\section{The unrepaired silanol limit in bifunctional silylation}

\subsection{Model and dimensionless groups}

Consider a model pore wall made of parallel rows of sites, with spacing $a$ along a row and $b$ between rows. A row has $N$ sites and length $L=Na$. An oxygen plasma is taken to leave a silanol on each site independently with probability $f$, where $0<f\le1$; the other sites are inert. A bifunctional reagent bonds two adjacent free silanols of one row in a single irreversible step, at a rate $k$ per free pair. Silanols and bonded reagent are immobile, no bond joins two rows, and no reagent attaches by one end. The reagent pressure $p$ is uniform and constant, and $k=\kappa p$ with a rate coefficient $\kappa$. These premises set the range of validity of all that follows.

Let $\theta_N$ be the mean number of free silanols after a time $t$, divided by the mean initial number $fN$. Because the rows are independent, $b$ does not enter $\theta_N$. The remaining quantities $k$, $t$, $L$, $a$ and $f$ contain two dimensions, time and length, and so form three groups:
\begin{equation}
\tau=kt=\kappa pt,\qquad N=L/a,\qquad f .
\end{equation}
Pressure and time thus act through their product. The limit $\tau\to\infty$ is a function of $N$ and $f$, independent of $\kappa$ and $p$. The number of free silanols per wall area is $\sigma=f\theta_N/(ab)$.

\subsection{Solution for a row of any length}

Give each pair of adjacent sites an independent clock whose expiry time is exponentially distributed with rate $k$. When the clock expires, the pair is bonded if both sites hold free silanols. A pair that fails this test cannot react later, since no site regains a silanol. Expressed in the variable $u=1-e^{-\tau}$, the expiry times are uniformly distributed between 0 and 1.

Let $q_m(u)$ be the probability that a silanol at the end of a row with $m$ further sites is still free, so that $q_0=1$. For $m\ge1$ this silanol is bonded in an interval $du'$ if its clock expires then, its neighbour was given a silanol, and that silanol is still free. Until this clock expires, the neighbour behaves as the end of a row with $m-1$ further sites. Hence
\begin{equation}
q_m(u)=1-f\int_0^u q_{m-1}(u')\,du' .
\end{equation}
Iteration gives
\begin{equation}\label{eq:q}
q_m=\sum_{n=0}^{m}\frac{(-x)^n}{n!},\qquad x=f\,(1-e^{-\tau}).
\end{equation}
Damage and exposure have merged into one variable $x$, which lies between 0 and 1.

For a silanol on site $j$, divide the row into two parts, from 1 to $j$ and from $j$ to $N$. While site $j$ is free, each part evolves as it would alone. The silanol therefore survives if it survives in both parts taken separately. The two events involve different clocks and different neighbours, so its survival probability is $q_{j-1}q_{N-j}$.

The sum of these probabilities over $j$ is $N\theta_N$. It is a convolution, and Eq.~\eqref{eq:q} gives $\sum_m q_mz^m=e^{-xz}/(1-z)$ for $|z|<1$. Thus $N\theta_N$ is the coefficient of $z^{N-1}$ in $e^{-2xz}/(1-z)^2$:
\begin{equation}\label{eq:finite}
\theta_N=\sum_{n=0}^{N-1}\Bigl(1-\frac{n}{N}\Bigr)\frac{(-2x)^n}{n!}.
\end{equation}
For $N\to\infty$ the sum tends to $e^{-2x}$, so the unreacted fraction of a long row is
\begin{equation}\label{eq:long}
\theta=\exp\bigl[-2f(1-e^{-\tau})\bigr].
\end{equation}
A complete row of silanols, $f=1$, has $\theta=\exp[-2(1-e^{-kt})]$ and saturates at $e^{-2}$, or 13.5 percent. Since $x\le1$, no choice of exposure or damage brings a long row below this fraction.

\subsection{Short and long exposure}

For a long row at small $\tau$, expansion of Eq.~\eqref{eq:long} gives
\begin{equation}
\theta=1-2f\tau+f(1+2f)\tau^2+O(\tau^3).
\end{equation}
The linear term counts $f$ initial pairs per silanol, each removing two silanols when it reacts. The quadratic term is small beside it for $\tau\ll2/(1+2f)$.

For large $\tau$ we expand in $e^{-\tau}$ about the plateau $\theta_*=e^{-2f}$:
\begin{equation}
\theta=\theta_*\bigl[1+2fe^{-\tau}+O(e^{-2\tau})\bigr].
\end{equation}
The number of free pairs per initial silanol is $-\tfrac12\,d\theta/d\tau=fe^{-\tau}\theta$. It vanishes as $\tau\to\infty$ while $\theta$ stays finite, so the plateau consists of silanols with no free neighbour.

Define the crossover between the two regimes as the time at which half of the attainable repair is done, $\theta=(1+\theta_*)/2=e^{-f}\cosh f$. Equation~\eqref{eq:long} gives
\begin{equation}\label{eq:half}
\tau_{1/2}=\ln2-\ln\Bigl(1+\frac{\ln\cosh f}{f}\Bigr).
\end{equation}
For small $f$ this is $\ln2-f/2+O(f^2)$, whose first term is the half-life of an isolated pair. At $f=1$ it is 0.333. The row comes within a relative tolerance $\delta$ of its plateau, $\theta=(1+\delta)\theta_*$, at
\begin{equation}\label{eq:tol}
\tau_\delta=\ln\frac{2f}{\ln(1+\delta)},
\end{equation}
provided that $\ln(1+\delta)<2f$. For small $\delta$ the required exposure grows as $\ln(2f/\delta)$.

\subsection{Short and long rows}

For the shortest rows, Eq.~\eqref{eq:finite} reads
\begin{equation}
\theta_1=1,\qquad \theta_2=1-x,\qquad \theta_3=1-\tfrac43x+\tfrac23x^2 .
\end{equation}
At $x=1$ the fractions for $N=1,2,3,4$ are $1$, $0$, $1/3$ and $1/6$. The odd rows lie higher because each must retain at least one silanol.

For large $N$, extend the sum in Eq.~\eqref{eq:finite} to infinity and subtract the added terms:
\begin{equation}\label{eq:ends}
N\theta_N=(N+2x)\,e^{-2x}+R_N,\qquad
R_N=\sum_{n=N+1}^{\infty}(n-N)\frac{(-2x)^n}{n!}.
\end{equation}
The terms of $R_N$ alternate in sign, and the ratio of successive magnitudes is at most $4x/(N+2)$. For $N\ge2$ the alternating-series bound therefore gives
\begin{equation}
|R_N|\le\frac{(2x)^{N+1}}{(N+1)!}.
\end{equation}
The leading correction to the long row is thus the factor $1+2x/N$. It comes from the sites at and near the two ends: in a long row the silanol on site $j$, counted from the nearer end, survives with probability $q_{j-1}e^{-x}$, which tends to $e^{-2x}$ for large $j$. Summed over the sites at both ends, the deviations from $e^{-2x}$ give the end term $2xe^{-2x}$.

At $x=1$ the remainder exceeds the end term $2e^{-2}$ in magnitude for $N\le3$ and is smaller for $N\ge4$. This marks the crossover from odd--even alternation to the smooth $1/N$ law. The relative end correction falls to the tolerance $\delta$ at
\begin{equation}\label{eq:Ntol}
N_\delta=2x/\delta .
\end{equation}

\subsection{Light and heavy damage}

The plateau of a long row has the expansions
\begin{equation}
\theta_*=1-2f+2f^2+O(f^3),\qquad
\theta_*=e^{-2}\bigl[1+2\epsilon+O(\epsilon^2)\bigr],
\end{equation}
where $\epsilon=1-f$. At light damage the repaired fraction is $2f$ to first order, the probability that a silanol has a silanol beside it. At heavy damage the inert sites cut the row into unbroken runs of mean length $1/\epsilon$. The correction $2\epsilon$ is then the end correction $2/N$ of Eq.~\eqref{eq:ends} with this length in place of $N$.

The residue per wall site is $\rho=fe^{-2f}$. Its derivative, $(1-2f)e^{-2f}$, changes sign at $f=1/2$, the crossover between the two damage regimes. There $\rho$ reaches its maximum $1/(2e)=0.184$, which is 1.36 times the residue of a complete row. The equation $\rho=e^{-2}$ has, besides $f=1$, the root
\begin{equation}
f_c=-\tfrac12W_0(-2e^{-2})=0.203,
\end{equation}
where $W_0$ is the principal branch of the Lambert function. A long row with $f_c<f<1$ starts with fewer silanols than a complete row and ends with more.

The maximum appears only as the exposure proceeds, as the curves of $f\theta$ against $f$ for a long row show. At $\tau=1/2$ more damage still leaves more free silanols per site, whereas at $\tau=1$ and $\tau=2$ the curves have a peak that moves toward $f=1/2$. The limiting curve, $\rho=fe^{-2f}$, lies above the residue $e^{-2}$ of a complete row throughout $f_c<f<1$.

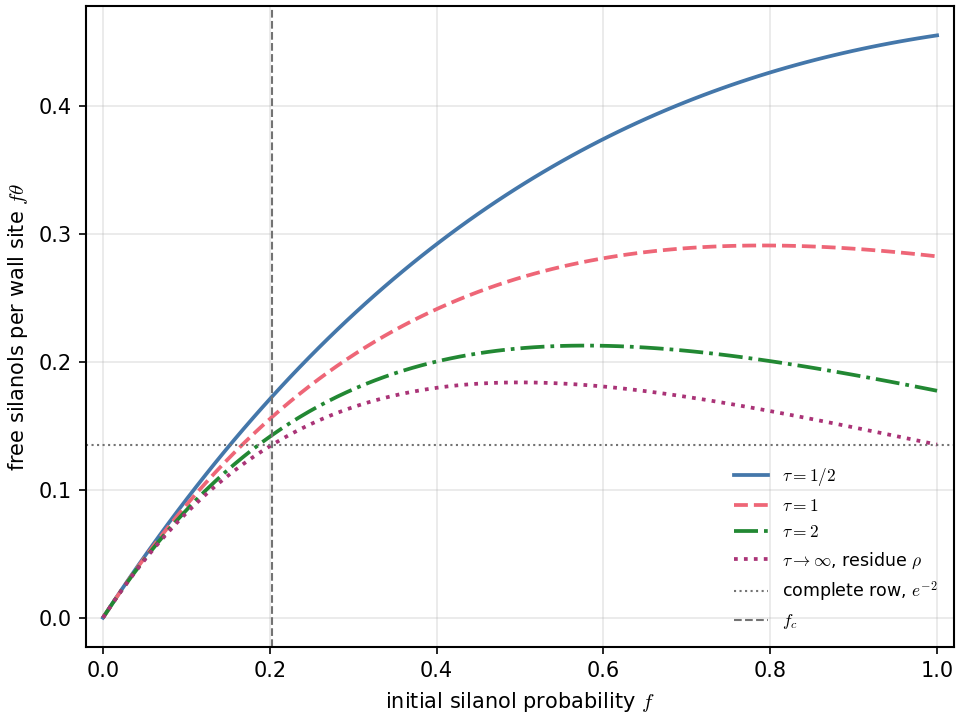

\subsection{Numbers for a model pore wall}

Assume spacings $a=0.5$ nm and $b=0.5$ nm, rows of $N=20$ sites ($L=10$ nm), and $\kappa=0.002~\mathrm{Pa^{-1}\,s^{-1}}$. The results below belong to this model wall. At a reagent pressure of 10 Pa the time scale is $1/k=50$ s. With a tolerance $\delta=0.01$, the table lists the long-row plateau, the saturated values of $\theta_N$ and $\sigma$ from Eq.~\eqref{eq:finite}, and the long-row times $t_{1/2}=\tau_{1/2}/k$ and $t_\delta=\tau_\delta/k$ from Eqs.~\eqref{eq:half} and \eqref{eq:tol}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$f$ & $\theta_*$ (\%) & $\theta_N$ (\%) & $\sigma$ (nm$^{-2}$) & $t_{1/2}$ (s) & $t_\delta$ (s)\\
\hline
0.1 & 81.9 & 82.7 & 0.331 & 32.2 & 150\\
0.5 & 36.8 & 38.6 & 0.773 & 23.9 & 231\\
1 & 13.5 & 14.9 & 0.595 & 16.6 & 265\\
\hline
\end{tabular}
\end{center}

The half-damaged wall retains more silanols per area than the fully damaged one. On the fully damaged wall, which starts with 4 silanols per nm$^2$, an exposure of 60 s leaves 26.4 percent unreacted, and twice that exposure leaves 17.7 percent. Further exposure approaches 14.9 percent. By Eq.~\eqref{eq:Ntol}, bringing this plateau within the relative tolerance $\delta$ of $e^{-2}$ takes rows of 200 sites, or 100 nm.